# Reading stress in a stretched crystal from its Raman lines

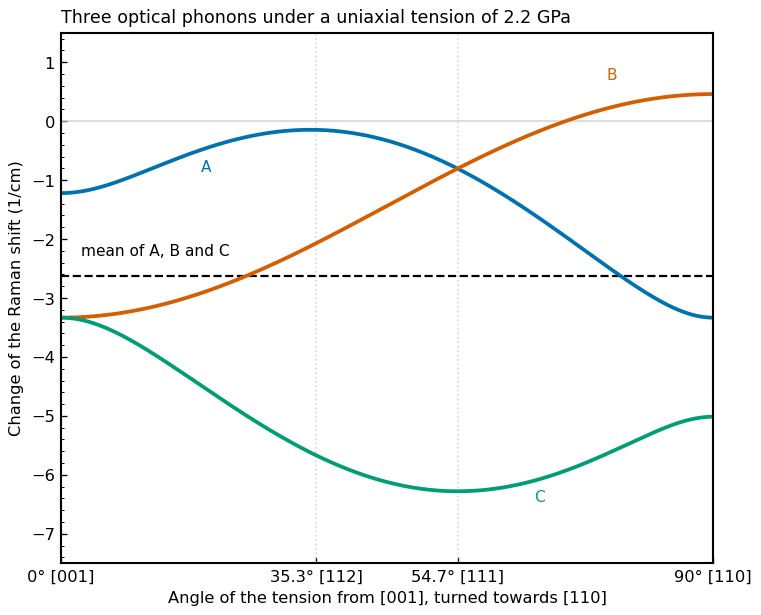

Germanium films are stretched on purpose, because strain changes how charges move in them and how well they emit light. The stress in a small spot is often measured with a laser: tension shifts the Raman line, and a conversion factor turns the shift into gigapascals. That factor depends on how the film is pulled, and the figure holds what is needed to find it.

The curves come from a model of a diamond-structure crystal with constants close to those of germanium. Its unstressed Raman line, near 300 cm⁻¹, belongs to three vibrations of equal frequency, along three perpendicular directions. A tension of 2.2 GPa separates them, and the figure follows them as the pulling direction turns.

**Two rules**

The individual curves swing by several cm⁻¹, and B even rises above zero near the right edge, where stretching the crystal stiffens one of its vibrations. The dashed mean stays level throughout. In a cubic crystal the mean responds only to the change of volume, and a given tension changes the volume equally whichever way it points.

The second rule is that the model is linear. Halve the stress and every shift halves; turn tension into compression and every shift changes sign. For stresses acting together along the same axis or with equal strength in all directions, the shifts simply add.

**From a pulled strip to a stretched film**

Many films are not pulled along one line but equally along all directions in their plane. This case isn't drawn, but it can be built:

*equal tension in the plane = equal tension in all directions − tension along the film normal*

Equal tension in all directions amounts to three perpendicular pulls. It cannot separate the vibrations, so each shifts by three times the dashed value. With the line read as −2.63 cm⁻¹, that is about −7.9 cm⁻¹.

Take a film whose normal is [001]. The pull to be subtracted is at the left edge of the figure. There B and C meet, as two vibrations perpendicular to a fourfold axis must, and A stands alone: it is the vibration along [001]. Laser light sent straight into this surface and collected straight back detects just that one. Its shift in the film is

$$-7.9-(-1.2)=-6.7\ \text{cm}^{-1},$$

or about −3.0 cm⁻¹ per GPa.

Now compare a strip with the same surface, pulled only along [110]. This is the right edge, where A is again the vibration along [001]. Divide its shift there by 2.2 GPa and the factor is half as large as for the film. A measured shift of −3.0 cm⁻¹ would therefore mean 1 GPa in the evenly stretched film, but 2 GPa in the strip. The one line cannot tell which; the shape of the sample, or the other two vibrations, must decide.

**A case to try**

Let the film normal be [111] and the tension in its plane 1.1 GPa. Where do the three vibrations go?

Read the curves at 54.7°, where A and B cross and C is at its lowest. Subtract each reading from −7.9 cm⁻¹, then halve the results, since the stress is half that of the figure.

The single vibration, lowest in the figure, ends up highest, at about −0.8 cm⁻¹. The pair drops to about −3.55 cm⁻¹. Average all three and you are back on the dashed line: two perpendicular pulls of 1.1 GPa change the volume exactly as much as one of 2.2 GPa.